# Three iodine atoms, one extra electron

Triiodide, I₃⁻, is a straight chain of three iodine atoms with one negative charge. Ask a room how the atoms share that charge, and many will say a third each. Let's test this in a simple Hückel model: one p orbital per atom, pointing along the chain, and four electrons to fill them. Neighbours are coupled with strength $|\beta|$; the two ends are not coupled to each other ($\kappa=0$).

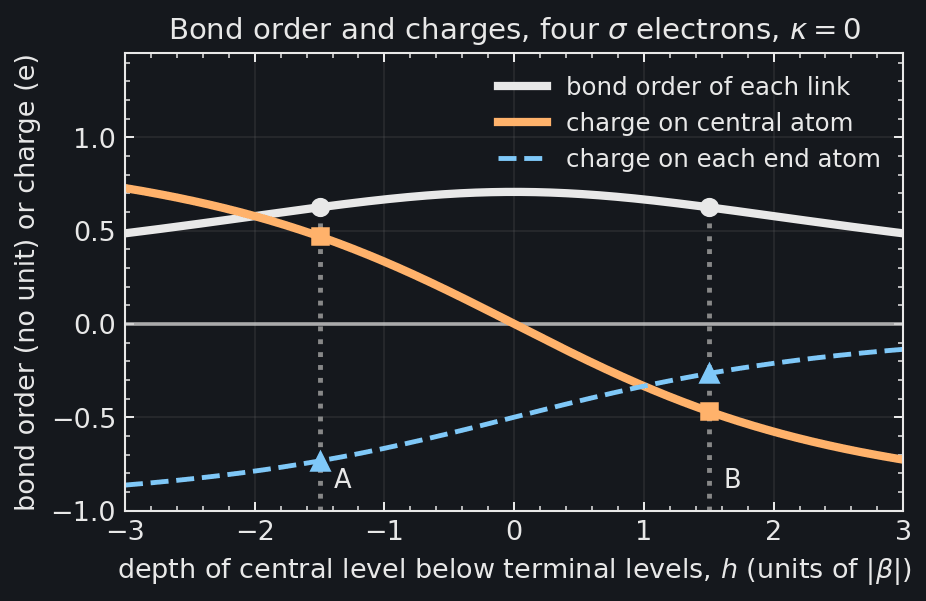

Start at $h=0$, in the middle, where all three atoms have the same orbital energy. Find the orange line, the central atom. Now drop down to the dashed blue line, which stands for each end. Same element, same energy, and the charges are not the same.

Why? Two of the electrons fill a bonding orbital, which at $h=0$ spends half its weight on the centre. That gives the centre one electron, just what a neutral atom brings to this set. The other two fill an orbital with a node at the centre. They live entirely on the ends, and so does the ion's charge.

So where *is* it a third each? Where orange meets blue. Three equal charges must add up to $-1$, so the crossing has to lie at $-1/3$; check it on the left axis. The centre now holds $4/3$ electrons, all from the bonding orbital, which must therefore put two thirds of its weight there.

Now read straight down from the crossing. That is how far the central level must sink below the ends to make the sharing equal. To get electronvolts, multiply your reading by $|\beta|$: about 2.1 eV if we fit it to density-functional levels of the ion, and roughly double that with Hartree–Fock levels. Either way, equal sharing takes a shift of electronvolts. Being the same element doesn't bring it about; in this chain, the middle is a different place to be.